# Flux noise in a power map recovered from the heated face

## Problem 1: from temperature to flux

**Lecturer:** A solid of constant, isotropic conductivity $k$ fills $z>0$. A steady flux $q(\mathbf r)$, with $\mathbf r=(x,y)$, enters through the face $z=0$, and $\theta$ is the temperature rise above the distant solid. Find the factor that turns the face temperature into the flux, wavenumber by wavenumber. The convention is

$$\hat f(\mathbf s)=\int f(\mathbf r)\,e^{-i\mathbf s\cdot\mathbf r}\,d^2r,\qquad f(\mathbf r)=\int \hat f(\mathbf s)\,e^{i\mathbf s\cdot\mathbf r}\,\frac{d^2s}{(2\pi)^2},\qquad s=|\mathbf s|.$$

### Solution

**Student:** Inside the solid there is no source, so $\nabla^2\theta=0$. In Fourier space that reads $\partial_z^2\hat\theta=s^2\hat\theta$, with solutions $e^{sz}$ and $e^{-sz}$.

**Lecturer:** The rise vanishes far below the face, which leaves $\hat\theta(\mathbf s,z)=\hat\theta(\mathbf s,0)\,e^{-sz}$. Fourier's law at the face then gives

$$\hat q(\mathbf s)=-k\,\partial_z\hat\theta\big|_{z=0}=k\,s\,\hat\theta(\mathbf s,0).$$

**Student:** Why can't I read the flux off the local temperature, with one constant for the whole map?

**Lecturer:** Because the factor $ks$ depends on the pattern. Take two sinusoidal patterns with equal temperature amplitude, one with half the period of the other. The finer one has twice the $s$, so it carries twice the flux amplitude. The same factor acts on errors: a temperature error at wavenumber $s$ becomes a flux error $ks$ times as large.

## Problem 2: from pixel noise to flux noise

**Lecturer:** The face is read on an unbounded square grid $\mathbf r_n$ of pitch $p$. Each reading is $\theta(\mathbf r_n)+\varepsilon_n$, where the errors have zero mean, are independent and have standard deviation $\sigma$. The true map has no content beyond a circular cutoff $s_c\le\pi/p$. Write the recovered flux as a sum over pixels and find its variance as an integral over wavenumbers.

### Solution

**Student:** I would keep the factor $ks$ inside the circle and drop everything outside. In real space that is a kernel:

$$w(\mathbf r)=\int_{s\le s_c} k s\,e^{i\mathbf s\cdot\mathbf r}\,\frac{d^2s}{(2\pi)^2},\qquad q_{\rm rec}(\mathbf r)=p^2\sum_n w(\mathbf r-\mathbf r_n)\,[\theta(\mathbf r_n)+\varepsilon_n].$$

But this replaces an integral by a sum. Doesn't that bring in an error of its own?

**Lecturer:** Poisson's summation formula answers that. For an absolutely integrable, band-limited $f$ and a grid through the origin,

$$p^2\sum_n f(\mathbf r_n)=\sum_{\mathbf G}\hat f(\mathbf G),\qquad \mathbf G=\frac{2\pi}{p}(m_1,m_2),$$

with integers $m_1,m_2$. If $\hat f$ vanishes for $s\ge 2\pi/p$, the term $\mathbf G=0$ alone survives, and the sum equals $\int f\,d^2r$.

**Student:** And which $f$ do I put in for the signal?

**Lecturer:** Take $f(\mathbf r')=w(\mathbf r-\mathbf r')\,\theta(\mathbf r')$, with the premise that this product is absolutely integrable. The transform of a product is a convolution. Both factors live inside the circle $s_c$, so the convolution vanishes beyond $2s_c\le2\pi/p$, and by continuity on that edge too. The sum therefore equals the integral, and the integral multiplies $\hat\theta$ by $ks$. By Problem 1 the signal part of $q_{\rm rec}$ is $q$.

**Student:** The noise is a different matter. It jumps from pixel to pixel, so it isn't confined to the circle. How can the same formula apply?

**Lecturer:** It is applied to the kernel, not to the noise. Independence removes the cross terms in the variance:

$$\sigma_q^2=p^4\sigma^2\sum_n w(\mathbf r-\mathbf r_n)^2 .$$

The function $w^2$ is again a product of two factors confined to the circle, so its pixel sum equals its integral. Parseval's theorem then gives

$$\sigma_q^2=p^2\sigma^2\int w^2\,d^2r=p^2\sigma^2\int_{s\le s_c}k^2s^2\,\frac{d^2s}{(2\pi)^2}.$$

The position $\mathbf r$ has dropped out: the noise is equally strong at every point of the recovered map, between pixels as well as on them.

## Problem 3: the closed result and its scaling

**Lecturer:** Evaluate the integral. Then express the noise through the finest recovered half-period $\ell=\pi/s_c$ and find what happens when $\ell$ is halved at fixed $k$, $\sigma$ and $p$.

### Solution

**Student:** In polar coordinates $d^2s=s\,ds\,d\varphi$, so

$$\sigma_q^2=\frac{p^2\sigma^2k^2}{(2\pi)^2}\,2\pi\int_0^{s_c}s^3\,ds=\frac{k^2\sigma^2p^2s_c^4}{8\pi}.$$

**Lecturer:** The root is the result:

$$\boxed{\;\sigma_q=\frac{k\,\sigma\,p\,s_c^2}{\sqrt{8\pi}}=\left(\frac{\pi}{2}\right)^{3/2}\frac{k\,\sigma\,p}{\ell^2},\qquad s_c\le\frac{\pi}{p}\;}$$

Halving $\ell$ multiplies the noise by 4, provided the new $\ell$ is still at least $p$.

**Student:** I object to the 4. The factor $ks$ doubles at the edge of the circle. Shouldn't the noise double?

**Lecturer:** That counts the gain and leaves out the area. Doubling $s_c$ makes the circle four times as large, so four times as much noise variance is admitted. That alone doubles the rms value. The gain, stretched with the circle, doubles it again.

**Student:** Then I'll shrink the pitch. The formula says that $\sigma_q$ falls with $p$.

**Lecturer:** At fixed $\sigma$ it does, because more readings fall within each feature. Now suppose that the pixels are read one after another, and that the variance of a reading is $\sigma^2=C/t$ for a dwell time $t$ and a constant $C$. A map of area $A$ has $A/p^2$ pixels, so a total time $\tau$ allows $t=\tau p^2/A$. Hence

$$\sigma p=\sqrt{\frac{CA}{\tau}} .$$

The pitch has cancelled. At fixed total time, a finer grid has noisier pixels and the same flux noise.

**Student:** So finer features must be paid for in time?

**Lecturer:** Yes. Since $\sigma_q\propto\tau^{-1/2}\ell^{-2}$, halving $\ell$ at equal flux noise takes $4^2$ times the total time.

## Problem 4: a layer on a substrate, read through its depth

**Lecturer:** A layer of conductivity $k_1$ and thickness $d$ lies on a substrate of conductivity $k_2$ that fills the space below. The boundary between them has thermal resistance $R_b$, a temperature step per unit flux. The flux enters at the top of the layer, and each reading is the mean temperature over the layer's depth. Find $G(s)$, the mean temperature per unit flux, and the flux noise that follows from it.

### Solution

**Student:** Within the layer I need both exponentials now. Measured from the bottom,

$$\hat\theta=A\cosh s(d-z)+B\sinh s(d-z).$$

**Lecturer:** The downward flux at the bottom is $k_1sB$, and the temperature there is $A$. Below the boundary, Problem 1 gives a temperature of $1/(k_2s)$ per unit flux. The boundary adds $R_b$, so $A=k_1sB\,[R_b+1/(k_2s)]$, or

$$b\equiv\frac BA=\frac{k_2}{k_1(1+R_bk_2s)} .$$

**Student:** And the depth average means integrating the hyperbolic functions?

**Lecturer:** The heat equation does it for you. Integrating $k_1\partial_z^2\hat\theta=k_1s^2\hat\theta$ over the layer gives

$$k_1s^2d\,\bar\theta=\hat q-\hat q_d ,$$

where $\bar\theta$ is the mean and $\hat q_d$ is the flux leaving at the bottom. The flux entering at the top is $\hat q=k_1sA(\sinh sd+b\cosh sd)$, and $\hat q_d=k_1sAb$. Therefore

$$G(s)=\frac{\bar\theta}{\hat q}=\frac{\sinh sd+b(\cosh sd-1)}{k_1s^2d\,(\sinh sd+b\cosh sd)} .$$

**Student:** I read the temperature of the layer. So for a very thin layer, surely $k_1$ is the conductivity in the closed result?

**Lecturer:** Take the limit. As $d\to0$ the numerator tends to $sd$ and the last bracket to $b$, so

$$G\to\frac1{k_1sb}=R_b+\frac1{k_2s}.$$

The layer's conductivity has gone. With $R_b=0$ this is the thick solid of Problem 1, with the substrate's $k_2$. The layer then serves as the thermometer, and the substrate sets the relation between temperature and flux.

**Student:** Must I redo the noise calculation?

**Lecturer:** Replace the gain $ks$ by $1/G(s)$ in the kernel of Problem 2, under the same integrability premises. The steps carry over, and the angular integral gives

$$\sigma_q^2=\frac{p^2\sigma^2}{2\pi}\int_0^{s_c}\frac{s\,ds}{G(s)^2}.$$

## Problem 5: a Raman map of GaN on SiC

**Lecturer:** A GaN layer 1 µm thick on SiC is mapped with laser light of wavelength 532 nm. The pitch is 1 µm and the noise per pixel is 1 K. The flux is to be recovered down to a half-period of 10 µm, and then down to half of that.

For the layer, use compiled bulk values at 300 K: a thermal conductivity of 210 W/(m K) (Toher 2017) and a band gap of 3.44 eV (Wing 2021). For the substrate, take an assumed isotropic conductivity $k_2=$ 400 W/(m K), and for the boundary an assumed resistance $R_b=$ 10⁻⁸ m² K/W. Find the flux noise from the closed result and from the layered model.

### Solution

**Student:** First I doubt the depth average. Why should the light see the whole layer?

**Lecturer:** The photon energy is $hc/\lambda=$ 2.33 eV, which is below the gap. The model therefore sets absorption in the layer to zero and weights all depths equally. It also takes each reading at a point of the map, with no lateral blur.

**Student:** Then the closed result, with the substrate's conductivity. The cutoff is $s_c=\pi/\ell=$ 0.314 µm⁻¹, and

$$\sigma_q=\frac{k_2\,\sigma\,p\,s_c^2}{\sqrt{8\pi}}$$

gives 7.87 W/mm². For half the half-period it gives 31.5 W/mm². Both half-periods exceed the pitch, so the condition on the cutoff is met.

**Lecturer:** That is the answer for a vanishing layer and a perfect boundary. For the layered model, put $s=s_cu$ and $g(u)=k_1s\,G(s)$, which is a pure number. Then

$$\sigma_q=k_1\,\sigma\,p\,s_c^2\sqrt{\frac{1}{2\pi}\int_0^{U}\frac{u^3\,du}{g(u)^2}} ,$$

with $s_c$ kept at its first value, $U=1$ for the first map and $U=2$ for the finer one. Numerical integration completes the comparison:

| Finest half-period (µm) | Closed result with $k_2$ (W/mm²) | Layered model (W/mm²) |
|---|---|---|
| 10 | 7.87 | 4.57 |
| 5 | 31.5 | 17.2 |

**Student:** The layered stack has more thermal resistance in it, and yet its noise is lower. Isn't that backwards?

**Lecturer:** Noise in the recovered flux is temperature noise divided by $G$. At $s_c$ the layered gain $1/G$ is 0.550 times the substrate's $k_2s_c$. The same flux produces a larger mean temperature in the layer, so a given temperature error stands for less flux.

**Student:** Does the factor of 4 survive?

**Lecturer:** In the closed result, yes. In this layered model, halving the half-period multiplies the noise by 3.77, which is below 4. If the variance of a reading again falls as the inverse of the dwell time, equal flux noise at the finer half-period takes 14.2 times the total time. These figures belong to the model with its assumed $k_2$ and $R_b$.

The flux noise $\sigma_q$ is plotted against the finest recovered half-period $\ell$ on logarithmic axes, with the pitch held at 1 µm, the noise per pixel at 1 K, and the layer thickness, conductivities and boundary resistance at the values given above. The closed result is a straight line, because halving $\ell$ always multiplies its noise by 4. The layered model stays below it over the whole range shown, and its curve bends, so its factor depends on the half-period from which one starts.

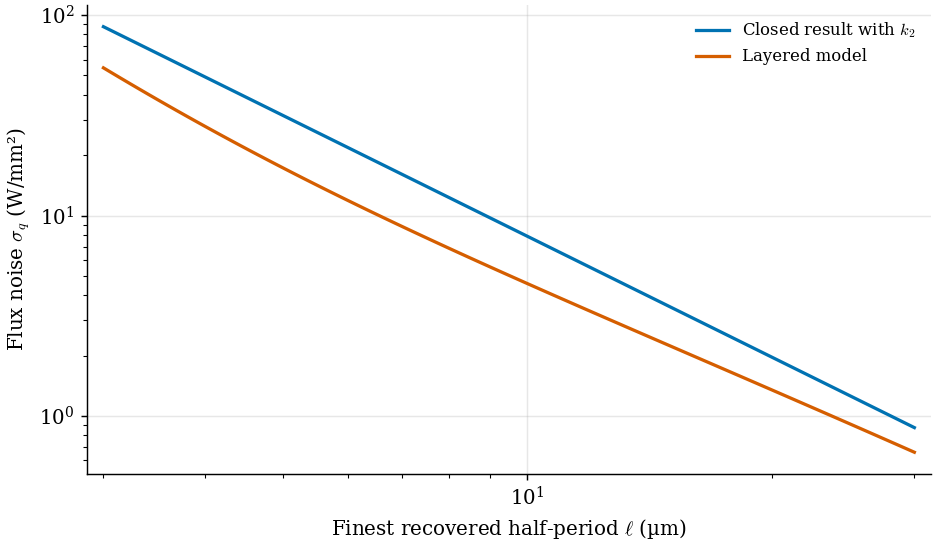

